\section*{Office hours: the orbital-motion-limited current}

\textbf{Student:} A negatively biased wire sits in an oxygen plasma in a wafer-processing chamber. The potential around it is unknown. How can its ion current be calculated?

\textbf{Lecturer:} By finding a condition under which the details of that potential drop out. First, the conventions. The wire has radius $a$ and length $L$, and I count ions on its side surface, ignoring the ends. The model plasma has one positive ion, O$^+$, with charge $e$ and mass $M$. Far away its density is $n$, and its velocities are Maxwellian at temperature $T$ with no drift. The probe is at $V$, the plasma at $V_p$, and $U=|V-V_p|$. An ion at radius $r$ has potential energy $-e\phi(r)$, with $\phi(a)=U$ and $\phi\to0$ far away. $I$ is the magnitude of the ion current alone. Define
\begin{equation}
\chi=\frac{eU}{k_BT},\qquad v_T=\sqrt{\frac{2k_BT}{M}},\qquad
I_{\rm th}=eAn\sqrt{\frac{k_BT}{2\pi M}}=\frac{eAn\,v_T}{2\sqrt{\pi}} .
\end{equation}
The area $A$ is $2\pi aL$ for the wire and $4\pi a^2$ for a sphere of radius $a$. The claim is
\begin{equation}
\frac{I}{I_{\rm th}}=1+\chi\ \ \mbox{(sphere)},\qquad
\frac{I}{I_{\rm th}}=2\sqrt{\frac{\chi}{\pi}}+e^{\chi}\,\mathrm{erfc}\sqrt{\chi}\ \ \mbox{(wire)}.
\label{claim}
\end{equation}

\textbf{Student:} Couldn't an ion be turned back before it reaches the surface?

\textbf{Lecturer:} It could, so we need the condition now. Let $E>0$ be the ion's kinetic energy far away and $J$ its angular momentum. For the wire, both refer to motion perpendicular to the axis, because the axial velocity is constant. Without collisions,
\begin{equation}
\dot r^2=\frac{2}{M}\left[E+e\phi(r)\right]-\frac{J^2}{M^2r^2}.
\label{radial}
\end{equation}
Reaching the surface requires $J^2\le 2Ma^2(E+eU)$. Now suppose
\begin{equation}
r^2\phi(r)\ge a^2U\qquad\mbox{for all } r\ge a .
\label{access}
\end{equation}
Then $r^2[E+e\phi(r)]>a^2(E+eU)$ for $r>a$, so $\dot r^2$ stays positive outside the probe. The test at the surface is then sufficient as well as necessary.

\textbf{Student:} And if (\ref{access}) fails at some radius?

\textbf{Lecturer:} Then at that radius, for small enough $E$, the inequality reverses. Some slow ions that pass the surface test are turned back, and the current falls below (\ref{claim}). For $\phi=U(a/r)^p$ with $p>0$, condition (\ref{access}) means $p\le2$.

\subsection*{First derivation: counting orbits far away}

\textbf{Student:} Suppose the condition holds. Where do you start?

\textbf{Lecturer:} With an ion of speed $v$ far away, aimed to miss the centre by $b$. For the wire, $v$ is the speed perpendicular to the axis. An ion that just grazes the surface has purely tangential velocity $v_t$ there, so
\begin{equation}
bv=av_t,\qquad v_t^2=v^2+\frac{2eU}{M}
\quad\Rightarrow\quad
b_c^2=a^2\left(1+\frac{2eU}{Mv^2}\right).
\label{bc}
\end{equation}
Every ion with $b<b_c$ is collected. A sphere presents a capture area $\pi b_c^2$. A wire presents a strip of width $2b_c$ and length $L$.

Take the sphere first. With $x=Mv^2/(2k_BT)$, the fraction of ions in $dx$ is $(2/\sqrt{\pi})\sqrt{x}\,e^{-x}dx$, the speed is $v_T\sqrt{x}$, and $b_c^2=a^2(1+\chi/x)$. Hence
\begin{equation}
I=en\,\pi a^2v_T\frac{2}{\sqrt{\pi}}\int_0^\infty(x+\chi)e^{-x}dx
=2\sqrt{\pi}\,ena^2v_T(1+\chi).
\end{equation}
The prefactor is $I_{\rm th}$ for $A=4\pi a^2$.

For the wire, two velocity components matter, and the fraction in $dx$ is $e^{-x}dx$. Therefore
\begin{equation}
I=2enaLv_T\int_0^\infty\sqrt{x+\chi}\;e^{-x}dx .
\label{wireint}
\end{equation}
Integrate by parts, then put $u=\sqrt{x+\chi}$:
\begin{equation}
\int_0^\infty\sqrt{x+\chi}\,e^{-x}dx
=\sqrt{\chi}+\frac12\int_0^\infty\frac{e^{-x}dx}{\sqrt{x+\chi}}
=\sqrt{\chi}+\frac{\sqrt{\pi}}{2}e^{\chi}\mathrm{erfc}\sqrt{\chi}.
\end{equation}
Since $I_{\rm th}=\sqrt{\pi}\,enaLv_T$ for the wire, division gives the second formula in (\ref{claim}).

\textbf{Student:} That formula is full of $T$. Why should the temperature disappear at large bias?

\textbf{Lecturer:} Look at the capture rate for one speed. From (\ref{bc}), $2b_cv=2a\sqrt{v^2+2eU/M}$. A slower ion arrives less often but is captured from a wider strip. When $v^2$ is much smaller than $2eU/M$, the product no longer depends on $v$. To make this precise, rewrite (\ref{wireint}) as
\begin{equation}
I=I_\infty\int_0^\infty\sqrt{1+\frac{x}{\chi}}\;e^{-x}dx,\qquad
I_\infty=2enaL\sqrt{\frac{2eU}{M}} .
\label{limit}
\end{equation}
For $x>0$ the root lies between $1$ and $1+x/(2\chi)$, so
\begin{equation}
I_\infty<I<I_\infty\left(1+\frac{1}{2\chi}\right).
\label{bounds}
\end{equation}
Thus $I/I_\infty\to1$ as $\chi\to\infty$, and $I_\infty$ contains no temperature.

The squeeze in (\ref{bounds}) is plotted here against $\chi$, with the full wire current and both bounds divided by $I_\infty$; no other parameter enters. The full current stays between the bounds and falls towards the limit as they close in. At $\chi=10$ it is still 4.8% above $I_\infty$.

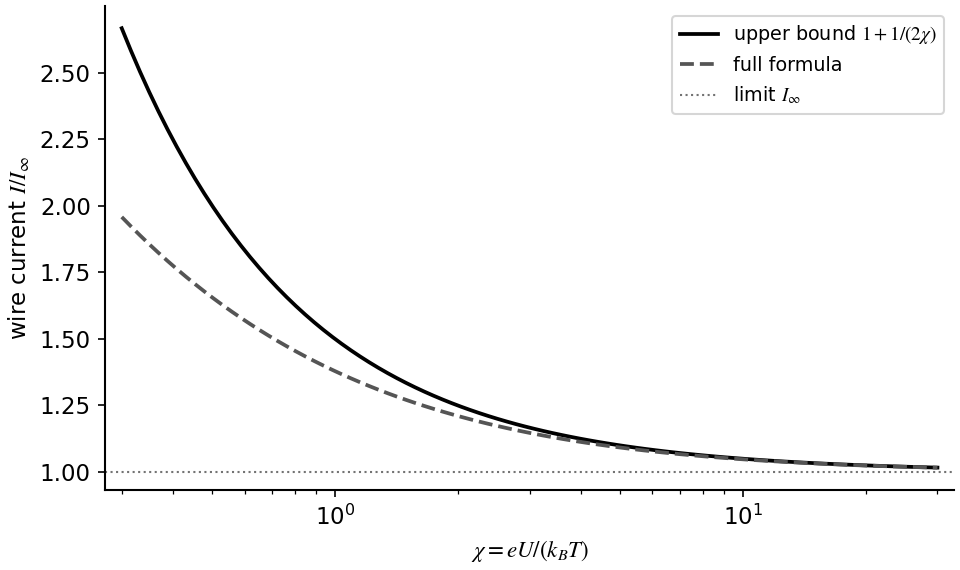

\textbf{Student:} Does the sphere lose its temperature too?

\textbf{Lecturer:} No. There the capture rate is $\pi b_c^2v=\pi a^2[v+2eU/(Mv)]$, which keeps a factor $1/v$ at large bias. In (\ref{claim}) the leading current is $I_{\rm th}\chi$, proportional to $T^{-1/2}$ at fixed $n$ and $U$.

\textbf{Student:} Show me numbers for the wire.

\textbf{Lecturer:} Take $a=$ 0.05 mm, $L=$ 10 mm and $U=$ 20 V, with an ion mass of 15.999 amu. The model's density is an assumed 10⁹ cm$^{-3}$, and its ion temperature an assumed 600 K. We also assume that (\ref{access}) holds. Then $\chi=$ 387, and the thermal current of 0.112 $\mu$A is multiplied by 22.2. The full formula gives 2.4916 $\mu$A, and the limit gives 2.4884 $\mu$A. Doubling $T$ at fixed $n$ and $U$ changes the full result to 2.4948 $\mu$A.

\subsection*{Second derivation: phase-space density at the surface}

\textbf{Student:} I'd trust it more if you got there without impact parameters.

\textbf{Lecturer:} Then stand on the surface and count arrivals there. By Liouville's theorem, the phase-space density $f$ is constant along a collisionless orbit. Let $w$ be the speed at the surface. Energy conservation gives $v^2=w^2-2eU/M$, so for inward velocities
\begin{equation}
f_s=\frac{n}{\pi^{3/2}v_T^3}\,e^{\chi}e^{-w^2/v_T^2}
\quad\mbox{if } w>v_T\sqrt{\chi},\qquad f_s=0\ \mbox{otherwise}.
\label{fs}
\end{equation}
This form is for the sphere. The lower cutoff appears because an ion arriving from far away has at least the energy $eU$ at the surface.

\textbf{Student:} There is a factor $e^{\chi}$. Doesn't the current grow exponentially?

\textbf{Lecturer:} The cutoff cancels it. Let $\theta$ be the angle from the inward normal and $s=w/v_T$. The particle flux per unit area is
\begin{equation}
\Gamma=\frac{nv_T}{\pi^{3/2}}e^{\chi}\,
2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta
\int_{\sqrt{\chi}}^\infty s^3e^{-s^2}ds .
\end{equation}
The angular integral is $1/2$, and the speed integral is $(1+\chi)e^{-\chi}/2$. So
\begin{equation}
\Gamma=\frac{nv_T}{2\sqrt{\pi}}(1+\chi),
\end{equation}
and multiplying by $4\pi a^2e$ gives the sphere result.

\textbf{Student:} What changes for the wire?

\textbf{Lecturer:} The field does not change the axial velocity, so the cutoff applies to the perpendicular speed alone. Integrate the Maxwellian over axial velocity, and now let $w$ be the perpendicular speed and $\theta$ the angle from the inward normal in the perpendicular plane. The density in the two remaining velocity components is $n e^{\chi}e^{-s^2}/(\pi v_T^2)$ for $s>\sqrt{\chi}$, and
\begin{equation}
\Gamma=\frac{nv_T}{\pi}e^{\chi}
\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta
\int_{\sqrt{\chi}}^\infty s^2e^{-s^2}ds .
\end{equation}
The angular integral is $2$. Writing $s^2e^{-s^2}=-\frac{s}{2}\frac{d}{ds}e^{-s^2}$ and integrating by parts,
\begin{equation}
\int_{\sqrt{\chi}}^\infty s^2e^{-s^2}ds
=\frac{\sqrt{\chi}}{2}e^{-\chi}+\frac{\sqrt{\pi}}{4}\mathrm{erfc}\sqrt{\chi}.
\end{equation}
Therefore
\begin{equation}
\Gamma=\frac{nv_T}{2\sqrt{\pi}}
\left[2\sqrt{\frac{\chi}{\pi}}+e^{\chi}\mathrm{erfc}\sqrt{\chi}\right].
\end{equation}
Multiplication by $2\pi aLe$ reproduces the wire formula, and with it the limit $I_\infty$.

\subsection*{What each route assumes}

\textbf{Student:} Both routes agree. Does that prove that the potential never matters?

\textbf{Lecturer:} No, because they share premises. Both take a steady potential that depends on $r$ alone, collisionless ions, a drift-free Maxwellian far away, and a surface that absorbs every arriving ion and emits none. For the wire, both leave out the ends. Both also need (\ref{access}).

\textbf{Student:} Then where do they differ?

\textbf{Lecturer:} In how those premises enter.
\begin{itemize}
\item The orbit count uses conservation of energy and angular momentum to find $b_c$. It assumes that every ion aimed inside $b_c$ arrives, which (\ref{access}) guarantees.
\item The surface count uses Liouville's theorem and energy conservation to find $f_s$. It assumes that every inward velocity above the cutoff traces back to the distant plasma, and that velocities below it are empty. Angular momentum enters through (\ref{radial}) and (\ref{access}), which guarantee the first part. The second follows because ions below the cutoff cannot have come from far away, and no collisions or surface emission supply them.
\end{itemize}